Dear colleague, the energy of an intrinsic stacking fault in a film grown on Si(111) follows from the energies of three perfect crystals, provided that the stacking energy is a sum of pair couplings reaching no further than third neighbours. The six problems below derive this relation, extend it to twins and islands, and apply it to a model film.

\paragraph{Conventions.} The crystal is a pile of puckered (111) bilayers with two atoms per interface cell. The lateral sites are $A$, $B$ and $C$. In each bilayer the lower atoms occupy one site and the upper atoms another. The lower atoms of the next bilayer sit straight above these upper atoms. Bilayer $i$ has spin $\sigma_i=+1$ if the step from lower to upper site is $A\to B$, $B\to C$ or $C\to A$, and $\sigma_i=-1$ if it is the reverse. For a pile of $N$ bilayers the energy per interface cell is
\begin{equation}
E=N u_0-\sum_i\left(J_1\sigma_i\sigma_{i+1}+J_2\sigma_i\sigma_{i+2}+J_3\sigma_i\sigma_{i+3}\right).
\label{model}
\end{equation}
The constants $u_0,J_1,J_2,J_3$ are the same for every stacking. In a polytype name the numeral counts the bilayers in one period:
\begin{equation}
\begin{array}{ll}
\mathrm{3C}: & +++\cdots\\
\mathrm{2H}: & +-\\
\mathrm{4H}: & ++--\\
\mathrm{6H}: & +++---
\end{array}
\end{equation}
$E_{\mathrm{3C}}$, $E_{\mathrm{2H}}$, $E_{\mathrm{4H}}$ and $E_{\mathrm{6H}}$ are energies per bilayer cell, that is, per two atoms.

\section*{Problem 1: energies of the perfect crystals}

Find $E_{\mathrm{3C}}$, $E_{\mathrm{2H}}$ and $E_{\mathrm{4H}}$ in terms of the couplings, and the excess of the last two over 3C.

\paragraph{Solution.} In a periodic crystal each bilayer contributes $u_0-J_1c_1-J_2c_2-J_3c_3$, where $c_n$ is the average of $\sigma_i\sigma_{i+n}$ over one period.

In 3C all products are $+1$. In 2H the spins alternate, so $c_1=-1$, $c_2=+1$, $c_3=-1$. In 4H two of the four nearest-neighbour products are $+1$ and two are $-1$, which gives $c_1=0$. Spins two places apart are opposite, so $c_2=-1$. The third-neighbour products again cancel, so $c_3=0$. Hence
\begin{equation}
\begin{array}{l}
E_{\mathrm{3C}}=u_0-J_1-J_2-J_3,\\
E_{\mathrm{2H}}=u_0+J_1-J_2+J_3,\\
E_{\mathrm{4H}}=u_0+J_2 .
\end{array}
\end{equation}
Subtraction removes $u_0$:
\begin{equation}
\begin{array}{l}
\Delta_2\equiv E_{\mathrm{2H}}-E_{\mathrm{3C}}=2J_1+2J_3,\\
\Delta_4\equiv E_{\mathrm{4H}}-E_{\mathrm{3C}}=J_1+2J_2+J_3 .
\end{array}
\label{excess}
\end{equation}

\section*{Problem 2: the fault as one reversed spin}

Cut a 3C crystal through the middle of one bilayer, between its lower and upper atoms. Shift everything above the cut rigidly, so that $A\to B$, $B\to C$ and $C\to A$. This makes an intrinsic fault. Find its spin sequence and its energy $\Gamma_{\mathrm I}$ per interface cell.

\paragraph{Solution.} Let the cut bilayer have its lower atoms on $A$ and its upper atoms on $B$. The shift carries the upper atoms to $C$. The step is now $A\to C$, so the spin has changed from $+1$ to $-1$. Every bilayer above the cut has both of its sites advanced together, and its spin stays $+1$. The sequence is therefore
\begin{equation}
\cdots+++-+++\cdots
\end{equation}
The number of atoms has not changed, so the fault energy is the plain difference of the two energies.

For each distance $n=1,2,3$ the reversed spin belongs to two pairs, one reaching down and one reaching up. In each pair the energy goes from $-J_n$ to $+J_n$, a rise of $2J_n$. All other pairs keep their energy. The sum is
\begin{equation}
\Gamma_{\mathrm I}=4\left(J_1+J_2+J_3\right).
\label{fault}
\end{equation}

\section*{Problem 3: eliminating the couplings}

Express $\Gamma_{\mathrm I}$ through $\Delta_2$ and $\Delta_4$.

\paragraph{Solution.} Try $\Gamma_{\mathrm I}=x\Delta_2+y\Delta_4$. With (\ref{excess}) the right side is
\begin{equation}
(2x+y)J_1+2yJ_2+(2x+y)J_3 .
\end{equation}
Comparison with (\ref{fault}) requires $2y=4$ and $2x+y=4$, so $y=2$ and $x=1$. The conditions from $J_1$ and $J_3$ coincide, which is why two energy differences suffice for three couplings. The result is
\begin{equation}
\Gamma_{\mathrm I}=\left(E_{\mathrm{2H}}-E_{\mathrm{3C}}\right)+2\left(E_{\mathrm{4H}}-E_{\mathrm{3C}}\right).
\label{result}
\end{equation}
If your polytype energies are given per atom, multiply the right side by two, because a bilayer cell holds two atoms. An error in $E_{\mathrm{4H}}$ enters $\Gamma_{\mathrm I}$ twice, and an error in $E_{\mathrm{3C}}$ enters three times with the opposite sign.

\section*{Problem 4: what the cut-off contributes}

Add to the energy a fourth-neighbour pair term and a term in four consecutive spins,
\begin{equation}
-J_4\sum_i\sigma_i\sigma_{i+4}-Q\sum_i\sigma_i\sigma_{i+1}\sigma_{i+2}\sigma_{i+3}.
\end{equation}
How does (\ref{result}) change?

\paragraph{Solution.} The spin sequences of 3C, 2H and 4H repeat after 1, 2 and 4 bilayers, and four is a multiple of each, so $\sigma_i\sigma_{i+4}=+1$ in all three. Any four consecutive spins contain no minus sign in 3C and two minus signs in 2H and 4H, so their product is also $+1$ in all three. Both new terms shift the three energies equally and drop out of $\Delta_2$ and $\Delta_4$.

They do not drop out of the fault. Its reversed spin belongs to two fourth-neighbour pairs and to four groups of four consecutive spins. Each pair costs $2J_4$ and each group costs $2Q$. Therefore
\begin{equation}
\Gamma_{\mathrm I}=\Delta_2+2\Delta_4+4J_4+8Q .
\end{equation}
Within this extended model, (\ref{result}) holds when $J_4+2Q=0$. The energies of 3C, 2H and 4H cannot test this condition, since neither new term appears in their differences. From here on $J_4=Q=0$.

\section*{Problem 5: twin boundary and faulted island}

(a) Find the energy $\Gamma_{\mathrm T}$ per interface cell of a twin boundary, $\cdots+++---\cdots$, in terms of $\Delta_6\equiv E_{\mathrm{6H}}-E_{\mathrm{3C}}$.

(b) A one-bilayer island lies on a 3C surface with its spin reversed. Find its excess energy per cell over a regular island. Assume that (\ref{model}), with unchanged couplings, holds up to the top bilayer.

(c) A second bilayer is added on top of the faulted island. Find the energy $D$ per cell by which spin $+1$ lies above spin $-1$ for this second bilayer, in terms of polytype energies.

\paragraph{Solution.} (a) In 6H four of the six nearest-neighbour products are $+1$ and two are $-1$, so $c_1=1/3$. For second neighbours the counts are exchanged, so $c_2=-1/3$. Third neighbours are opposite, so $c_3=-1$. This gives
\begin{equation}
\Delta_6=\frac{2}{3}J_1+\frac{4}{3}J_2+2J_3 .
\end{equation}
Across a twin boundary there are $n$ pairs at distance $n$, and each costs $2J_n$. Hence
\begin{equation}
\Gamma_{\mathrm T}=2J_1+4J_2+6J_3=3\Delta_6 .
\end{equation}

(b) The top spin has neighbours below it and none above. It belongs to one pair for each $n$ instead of two, so the excess is
\begin{equation}
2\left(J_1+J_2+J_3\right)=\frac{1}{2}\Gamma_{\mathrm I}.
\end{equation}
The island pays half of the fault energy. The other half is paid as regular bilayers bury it: the first costs $2J_1$ more than on a perfect crystal, the second $2J_2$ and the third $2J_3$.

(c) Below the second bilayer the spins are, from the top down, $-1,+1,+1$. With spin $+1$ its coupling energy is $J_1-J_2-J_3$, and with spin $-1$ it is the negative of this. So
\begin{equation}
D=2\left(J_1-J_2-J_3\right).
\end{equation}
To eliminate the couplings, solve the three excess energies. From (\ref{excess}), $J_1+J_3=\Delta_2/2$ and $J_2=\Delta_4/2-\Delta_2/4$. Inserting both in $\Delta_6$ gives $\Delta_6=2\Delta_4/3+4J_3/3$, and so
\begin{equation}
J_3=\frac{3}{4}\Delta_6-\frac{1}{2}\Delta_4 .
\end{equation}
Writing $D=2(J_1+J_3)-2J_2-4J_3$ then yields
\begin{equation}
D=\frac{3}{2}\Delta_2+\Delta_4-3\Delta_6 .
\end{equation}
For $D>0$ the second bilayer has the lower energy when it repeats the reversed spin. If all later bilayers repeat it too, the film above the boundary is a twin. If the second and all later bilayers return to $+1$, an intrinsic fault is buried.

\section*{Problem 6: a film of the Si(111) kind}

Consider a model diamond-structure film on its own (111) face. Its assumed excess energies per bilayer cell are $\Delta_2=$ 20~meV, $\Delta_4=$ 6~meV and $\Delta_6=$ 3~meV, and its assumed cubic lattice parameter is $a=$ 0.54~nm. The growth temperature is 900~K.

(a) Find the intrinsic fault energy per cell and per area, and compare it with the twin boundary.

(b) A one-bilayer island covers 20 cells. Find the equilibrium weight of the faulted island relative to the regular one. Assume that the two differ in stacking energy alone.

(c) A second bilayer covers 10 cells of a faulted island. Find the equilibrium weight of spin $+1$ relative to spin $-1$ in this second bilayer, on the same assumption.

\paragraph{Solution.} (a) Equation (\ref{result}) gives $\Gamma_{\mathrm I}=$ 32~meV per interface cell. The cell is a rhombus with sides $a/\sqrt2$ and an angle of 60 degrees, so its area is
\begin{equation}
S=\frac{\sqrt3}{4}a^2 ,
\end{equation}
which is 0.126~nm$^2$. The fault energy per area is $\Gamma_{\mathrm I}/S=$ 0.0406~J/m$^2$.

The twin boundary costs $3\Delta_6=$ 9~meV per cell, or 0.0114~J/m$^2$. In this model a single twin boundary is cheaper than a buried intrinsic fault of the same area.

(b) Each cell of the faulted island costs $\Gamma_{\mathrm I}/2=$ 16~meV. For $m$ cells the Boltzmann ratio is
\begin{equation}
\frac{w_{\mathrm{faulted}}}{w_{\mathrm{regular}}}=\exp\left(-\frac{m\,\Gamma_{\mathrm I}}{2k_{\mathrm B}T}\right).
\end{equation}
With $m=$ 20 the ratio is 0.0161. Since $m$ stands in the exponent, doubling the island area squares the ratio. Because $\Gamma_{\mathrm I}>0$ here, a higher temperature at fixed $m$ brings the ratio closer to one.

The squaring of the ratio when the island area doubles is shown by plotting $w_{\mathrm{faulted}}/w_{\mathrm{regular}}$ on a logarithmic scale against $m$ for three temperatures, with $\Gamma_{\mathrm I}$ fixed at 32 meV. Each line starts at one and falls straight, so doubling $m$ doubles the drop. The line is flatter at a higher temperature, where larger islands keep an appreciable weight of the faulted stacking.

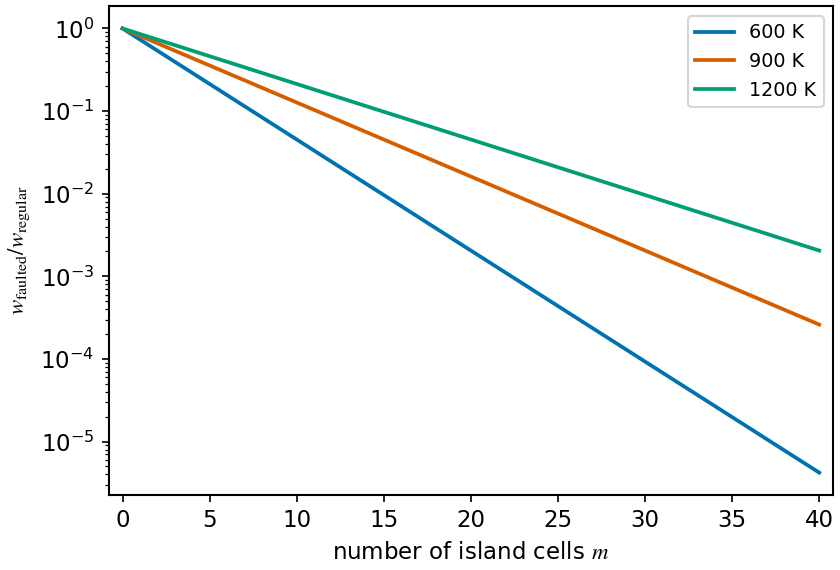

(c) The energy difference per cell is $D=$ 27~meV. It is positive, so the second bilayer favours the reversed spin. For $m'$ cells
\begin{equation}
\frac{w_{+}}{w_{-}}=\exp\left(-\frac{m' D}{k_{\mathrm B}T}\right),
\end{equation}
and $m'=$ 10 gives 0.0308.

The two ratios describe successive choices. The first bilayer favours regular stacking. Once a faulted island exists, the next bilayer on it favours the reversed spin, which is the first step towards a twin. These numbers belong to the model film with its assumed energies. For your own film, put its polytype energies per bilayer cell into $\Delta_2$, $\Delta_4$ and $\Delta_6$; the intrinsic fault needs the first two, and the twin boundary needs the third.